# Test-charge and electron dielectric functions of jellium

**Conventions.** Jellium is a gas of electrons of mass $m$, charge $-e$ and density $n$ on a rigid, uniform, neutralising background. The gas is unpolarised and at zero temperature, and its uniform ground state is taken to be stable. Perturbations are static and are kept to first order. A "potential" is the potential energy of a particle of charge $-e$, so a positive potential repels electrons. Units are SI, and the Fourier transform of the Coulomb interaction is $v(q)=e^2/\varepsilon_0q^2$.

The free gas has $k_F=(3\pi^2n)^{1/3}$, $E_F=\hbar^2k_F^2/2m$ and a density of states per volume, for both spins together, $N_0=mk_F/\pi^2\hbar^2=3n/2E_F$. With the Bohr radius $a_0=4\pi\varepsilon_0\hbar^2/me^2$, define

$$k_{TF}^2=\frac{e^2N_0}{\varepsilon_0}=\frac{4k_F}{\pi a_0},\qquad y=\frac{q}{k_F},\qquad s=\frac{k_{TF}^2}{k_F^2}.$$

It follows that $N_0v=s/y^2$.

## Problem 1. The response of free electrons

*Non-interacting electrons in a potential $V(q)$ acquire a density change $\delta n=\chi_0V$. Find $\chi_0$ and expand it through order $q^2$.*

**Solution.** Let $E_k=\hbar^2k^2/2m$, and let $f_{\mathbf k}$ be 1 inside the Fermi sphere and 0 outside. First-order perturbation theory gives

$$\chi_0=2\int\frac{d^3k}{(2\pi)^3}\,\frac{f_{\mathbf k}-f_{\mathbf k+\mathbf q}}{E_{\mathbf k}-E_{\mathbf k+\mathbf q}}=-4\,\mathcal P\!\!\int_{k<k_F}\frac{d^3k}{(2\pi)^3}\,\frac{1}{E_{\mathbf k+\mathbf q}-E_{\mathbf k}},$$

where $\mathcal P$ denotes the principal value.

*Where the 4 comes from.* One factor 2 counts spin. The other arises because the substitution $\mathbf k\to-\mathbf k-\mathbf q$ turns the term with $f_{\mathbf k+\mathbf q}$ into a copy of the term with $f_{\mathbf k}$.

The denominator is $\hbar^2(q^2+2kq\cos\theta)/2m$. Integrating over angles and setting $t=k/k_F$ gives the Lindhard function:

$$\chi_0=-N_0F(y),\qquad F=\frac1y\int_0^1t\ln\left|\frac{y+2t}{y-2t}\right|dt=\frac12+\frac{4-y^2}{8y}\ln\left|\frac{2+y}{2-y}\right|.\tag{1}$$

*The sign.* The integrand is positive, so $\chi_0<0$: electrons leave the places where the potential is raised.

*The curvature.* For small $y$ the last logarithm is $y+y^3/12+O(y^5)$, and therefore

$$F=1-\frac{y^2}{12}+O(y^4).\tag{2}$$

## Problem 2. Where the local-field factor enters

*Find the response $\chi=\delta n/V_{\rm ext}$ of the interacting gas to an external potential.*

**Solution.** In the Kohn–Sham description the interacting density equals that of free electrons moving in the sum of the external, Hartree and exchange-correlation potentials. To first order the Hartree potential changes by $v\,\delta n$. The exchange-correlation potential changes by $f_{xc}(q)\,\delta n$, where the kernel $f_{xc}$ is the second functional derivative of the exchange-correlation energy with respect to the density.

*What $G$ is.* The local-field factor is defined by $f_{xc}=-vG$. A positive $G$ thus reduces the repulsion between an electron and the induced density from $v$ to $v(1-G)$.

The self-consistency conditions are

$$V_e=V_{\rm ext}+v(1-G)\,\delta n,\qquad \delta n=\chi_0V_e.\tag{3}$$

Inserting the first into the second and collecting $\delta n$ gives

$$\chi=\frac{\chi_0}{1-v(1-G)\chi_0}.\tag{4}$$

*Which potential goes with which response.* The function $\chi_0$ multiplies the total potential $V_e$, while $\chi$ multiplies $V_{\rm ext}$. Both products are the same $\delta n$.

## Problem 3. One induced density, two dielectric functions

*Find the factors by which $V_{\rm ext}$ is divided for a test charge and for an electron of the gas.*

**Solution.** A test charge is a weak probe, distinguishable from the electrons, that couples to them through its charge alone. It feels the external and Hartree potentials, $V_t=V_{\rm ext}+v\,\delta n$. Define $\epsilon_{tt}$ by $V_t=V_{\rm ext}/\epsilon_{tt}$. By (4),

$$\frac1{\epsilon_{tt}}=1+v\chi=\frac{1+vG\chi_0}{1-v(1-G)\chi_0},$$

and inversion gives

$$\boxed{\epsilon_{tt}=1-\frac{v\chi_0}{1+vG\chi_0}}\tag{5}$$

The potential felt by an electron means here the Kohn–Sham potential $V_e$ of (3). Define $\epsilon_{et}$ by $V_e=V_{\rm ext}/\epsilon_{et}$. Since $\chi_0V_e=\chi V_{\rm ext}$, we have $\epsilon_{et}=\chi_0/\chi$, or

$$\boxed{\epsilon_{et}=1-v(1-G)\chi_0}\tag{6}$$

*Reading the subscripts.* The first letter names the probe, electron or test charge. The second names the source, which is external in both cases.

*How they are ordered.* Put $A=-v\chi_0=sF/y^2$, which is positive. Then

$$\epsilon_{et}=1+(1-G)A,\qquad \epsilon_{tt}=1+\frac{A}{1-GA},\qquad \frac{\epsilon_{et}}{\epsilon_{tt}}=1-GA.\tag{7}$$

For $G=0$ both reduce to the random-phase approximation, $\epsilon_{\rm RPA}=1+A$. For $0<G<1$ and $GA<1$, (7) gives

$$1<\epsilon_{et}<\epsilon_{\rm RPA}<\epsilon_{tt}.$$

*Why they move in opposite directions.* Under these conditions $G$ lowers the denominator of (4) and so enlarges the induced density. The test charge feels the whole Hartree potential of this larger density and is screened more strongly. The electron feels the fraction $1-G$ of it, and (7) shows that this reduction outweighs the enlargement.

## Problem 4. The compressibility rule

*Relate $G$ at small $q$ to the compressibility $K$ of the interacting gas and the compressibility $K_0$ of the free gas.*

**Solution.** Let $u(n)=u_0+u_{xc}$ be the energy per volume of the uniform gas, with the free part $u_0=\tfrac35nE_F$. The pressure is $p=nu'-u$, where primes denote derivatives with respect to $n$. Hence

$$\frac1K=n\frac{dp}{dn}=n^2u''.$$

*What is being compressed.* The background is compressed together with the electrons. The system stays neutral, and $u$ contains no Hartree term.

For the free gas $u_0'=E_F$ and $u_0''=2E_F/3n=1/N_0$. Therefore $K_0=N_0/n^2$ and $K_0/K=1+N_0u_{xc}''$.

*The premise that links $K$ to the kernel.* We take a sufficiently slow density modulation to have, at each point, the exchange-correlation energy density of the uniform gas. Its second-order energy is then $\tfrac12u_{xc}''\int\delta n^2\,d^3r$, so that $f_{xc}(q\to0)=u_{xc}''$. A finite limit of $f_{xc}=-vG$ requires $G$ to vanish as $q^2$ or faster. We further take $G$ to have the expansion

$$G=\gamma y^2+\eta y^4+O(y^6).\tag{8}$$

Then $N_0f_{xc}=-sG/y^2\to-s\gamma$, which gives the compressibility rule

$$\kappa\equiv\frac{K_0}{K}=1-s\gamma.\tag{9}$$

## Problem 5. Long wavelengths, with the constant terms

*Expand both dielectric functions through order $q^0$, for $\kappa\neq0$.*

**Solution.** Insert (2) and (8) into (6):

$$\epsilon_{et}=1+\frac{s}{y^2}\left(1-\gamma y^2\right)\left(1-\frac{y^2}{12}\right)+O(y^2).$$

The constant terms are $1-s\gamma-s/12$. With (9),

$$\boxed{\epsilon_{et}=\frac{k_{TF}^2}{q^2}+\frac{K_0}{K}-\frac{k_{TF}^2}{12k_F^2}+O(q^2)}\tag{10}$$

*Why $F$ cannot be set to 1 here.* The factor $1/y^2$ promotes every $y^2$ term to a constant. The curvature of the Lindhard function therefore enters at the same order as $\gamma$.

For the test charge, divide the numerator and denominator of the fraction in (5) by $F$, and use $1/F=1+y^2/12+O(y^4)$:

$$\epsilon_{tt}=1+\frac{s/y^2}{1/F-sG/y^2}=1+\frac{s/y^2}{\kappa+\left(\tfrac1{12}-s\eta\right)y^2+O(y^4)}.$$

Expanding the denominator gives

$$\boxed{\epsilon_{tt}=\frac{k_{TF}^2}{q^2}\,\frac{K}{K_0}+C+O(q^2)},\qquad C=1-\frac{s}{\kappa^2}\left(\frac1{12}-s\eta\right).\tag{11}$$

*What the compressibility fixes.* It sets the coefficient of $1/q^2$ in $\epsilon_{tt}$, whereas in $\epsilon_{et}$ it first appears in the constant. The form $1+(k_{TF}^2/q^2)(K/K_0)$ has the right leading term, but the full constant $C$ also needs $\eta$, which (9) leaves open.

*The screening charge.* Since $1/\epsilon_{tt}\to0$, we have $v\chi\to-1$. A point charge $Ze$ has $V_{\rm ext}=-Zv$ and so attracts $\delta n(q\to0)=Z$ electrons, whatever the value of $\gamma$.

## Problem 6. A local-field factor from exchange

*Take for $u_{xc}$ the exchange energy $u_x$ of the filled Fermi sphere, with correlation omitted. Find $\gamma$ and construct a model $G$.*

**Solution.** Summed over both spins,

$$u_x=-\int_{k,k'<k_F}\frac{d^3k\,d^3k'}{(2\pi)^6}\,v(|\mathbf k-\mathbf k'|).$$

At fixed $|\mathbf k-\mathbf k'|=yk_F$, the remaining integral is the volume shared by two Fermi spheres with that separation. For $y\le2$ it equals $\tfrac{4\pi}{3}k_F^3\left(1-\tfrac34y+\tfrac1{16}y^3\right)$. The bracket integrates to $3/4$ between 0 and 2, so

$$u_x=-\frac{e^2}{\varepsilon_0}\,\frac{4\pi}{(2\pi)^6}\,\frac{4\pi}{3}\,\frac34\,k_F^4=-\frac{e^2k_F^4}{16\pi^4\varepsilon_0}.$$

Because $u_x\propto n^{4/3}$, its second derivative is $u_x''=4u_x/9n^2=-e^2/4\varepsilon_0k_F^2$. Comparison with $f_{xc}(q\to0)=-\gamma e^2/\varepsilon_0k_F^2$ gives

$$\gamma=\frac14,\qquad \frac{K_0}{K}=1-\frac s4=1-\frac1{\pi k_Fa_0}.\tag{12}$$

*Finite $q$ needs a further premise.* We assume that $G$ is a ratio of two linear functions of $y^2$ and that it tends to $1/2$ at large $y$. Together with (8) and (12) this fixes

$$G=\frac{y^2}{4+2y^2},\qquad \eta=-\frac18.\tag{13}$$

## Problem 7. Screening a pseudopotential

*Replace the background by ions of valence $Z$ on a Bravais lattice, with volume $\Omega=Z/n$ per ion. Each ion has an empty-core pseudopotential, zero for $r<r_c$ and $-Ze^2/4\pi\varepsilon_0r$ beyond. Find the screened form factor to first order in this potential, and its limit for $q\to0$.*

**Solution.** Subtract the core region from the transform of a point ion:

$$w(q)=-\frac{Ze^2}{\varepsilon_0}\left[\frac1{q^2}-\frac1q\int_0^{r_c}\sin qr\,dr\right]=-Zv(q)\cos qr_c.$$

At a nonzero reciprocal vector $\mathbf g$, the lattice sum of these potentials has the Fourier coefficient $w(g)/\Omega$. Using $nv=\tfrac23E_F\,s/y^2$, the bare form factor is

$$W_0(q)=\frac{w(q)}{\Omega}=-\frac23E_F\,\frac{s}{y^2}\cos qr_c.$$

*Which dielectric function applies.* The ions are the external source and the probe is an electron of the gas. The divisor is therefore $\epsilon_{et}$:

$$W(q)=\frac{W_0}{\epsilon_{et}}=-\frac23E_F\,\frac{s\cos qr_c}{y^2+s(1-G)F}.\tag{14}$$

As $q\to0$, $G\to0$ and $F\to1$, so $W\to-\tfrac23E_F$, independently of $r_c$ and $K$.

*What the other divisor leaves out.* By (7), $W_t=W_0/\epsilon_{tt}=(1-GA)W$, which tends to $-\tfrac23E_FK_0/K$. The difference $W-W_t=GAW=-vG\,\delta n$ is the exchange-correlation potential of the screening cloud.

## Problem 8. A model wiring metal

*Take a face-centred cubic metal with the assumed valence $Z$ = 3, the assumed cube edge $a$ = 0.40 nm and the assumed core radius $r_c$ = 0.06 nm. With $G$ from (13), evaluate the form factor at the first three shells of reciprocal vectors. Find the first-order band splittings at $\mathbf k=\mathbf g/2$ for the first two shells. All results are those of this model.*

**Solution.** The cube holds four ions, so $n=4Z/a^3$ = 1.87 × 10²³ cm⁻³. This gives $k_F$ = 17.7 nm⁻¹, $E_F$ = 11.9 eV and $s$ = 1.36.

*Long wavelengths.* Equation (12) gives $K_0/K$ = 0.660. The constant in (10) is $\kappa-s/12$ = 0.547, and the constant in (11) is $C$ = 0.211. The form factor $W$ tends to −7.96 eV, while $W_t$ tends to −5.26 eV.

*Reciprocal vectors.* They are $\mathbf g=(2\pi/a)(h,k,l)$, with the three integers all even or all odd. The shortest nonzero ones belong to the shells (111), (200) and (220). Equations (1), (7), (13) and (14) give:

| Quantity | (111) | (200) | (220) |
|---|---|---|---|
| $y=g/k_F$ | 1.537 | 1.774 | 2.509 |
| $F$ | 0.771 | 0.669 | 0.251 |
| $G$ | 0.271 | 0.306 | 0.379 |
| $\epsilon_{et}$ | 1.324 | 1.201 | 1.034 |
| $\epsilon_{\rm RPA}$ | 1.444 | 1.289 | 1.054 |
| $\epsilon_{tt}$ | 1.504 | 1.317 | 1.055 |
| bare $W_0$ (eV) | 0.282 | 1.062 | 1.528 |
| **screened $W$ (eV)** | 0.213 | 0.885 | 1.478 |
| $W_t$ (eV) | 0.188 | 0.807 | 1.448 |

*Why the entries are positive.* The cosine changes sign at $q=\pi/2r_c$ = 26.2 nm⁻¹. All three shells lie between this node and the next, and division by the positive $\epsilon_{et}$ moves no node. The shortest vector has $g$ = 27.2 nm⁻¹, so its form factor would vanish for a core radius of 0.0577 nm.

The plot below shows $W_0$ divided by each of the three dielectric functions, for $s$ = 1.36, $r_c$ = 0.06 nm and $G$ from (13), with the three shells marked on $W$. The curves for the electron and the test charge are furthest apart as $q\to0$, where $W$ and the random-phase result tend to −7.96 eV and $W_t$ tends to −5.26 eV. All three pass through the same node, just below the (111) shell, and stay close together beyond it.

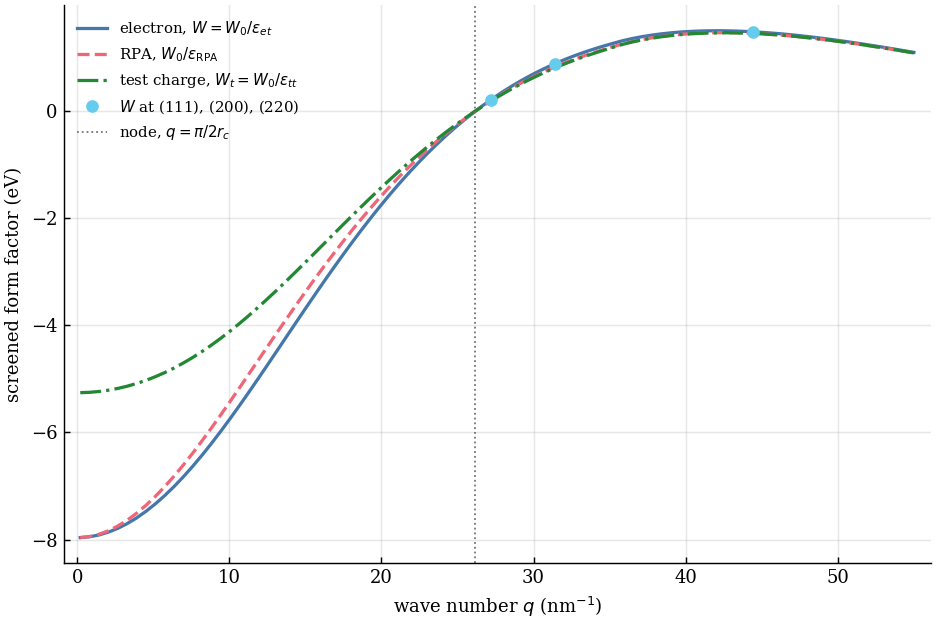

*The splittings.* For the first two shells, the plane waves $\mathbf g/2$ and $-\mathbf g/2$ have the same energy, and the parity rule for $(h,k,l)$ couples them to no third wave of that energy. Their $2\times2$ Hamiltonian has equal diagonal elements and the off-diagonal element $W(g)$. Its eigenvalues, which are Kohn–Sham levels, differ by $2|W(g)|$. The splitting is 0.427 eV for (111) and 1.77 eV for (200).

Dividing by $\epsilon_{tt}$ in place of $\epsilon_{et}$ would lower each splitting by the fraction $GA$, which is 12.0 % for (111) and 8.8 % for (200).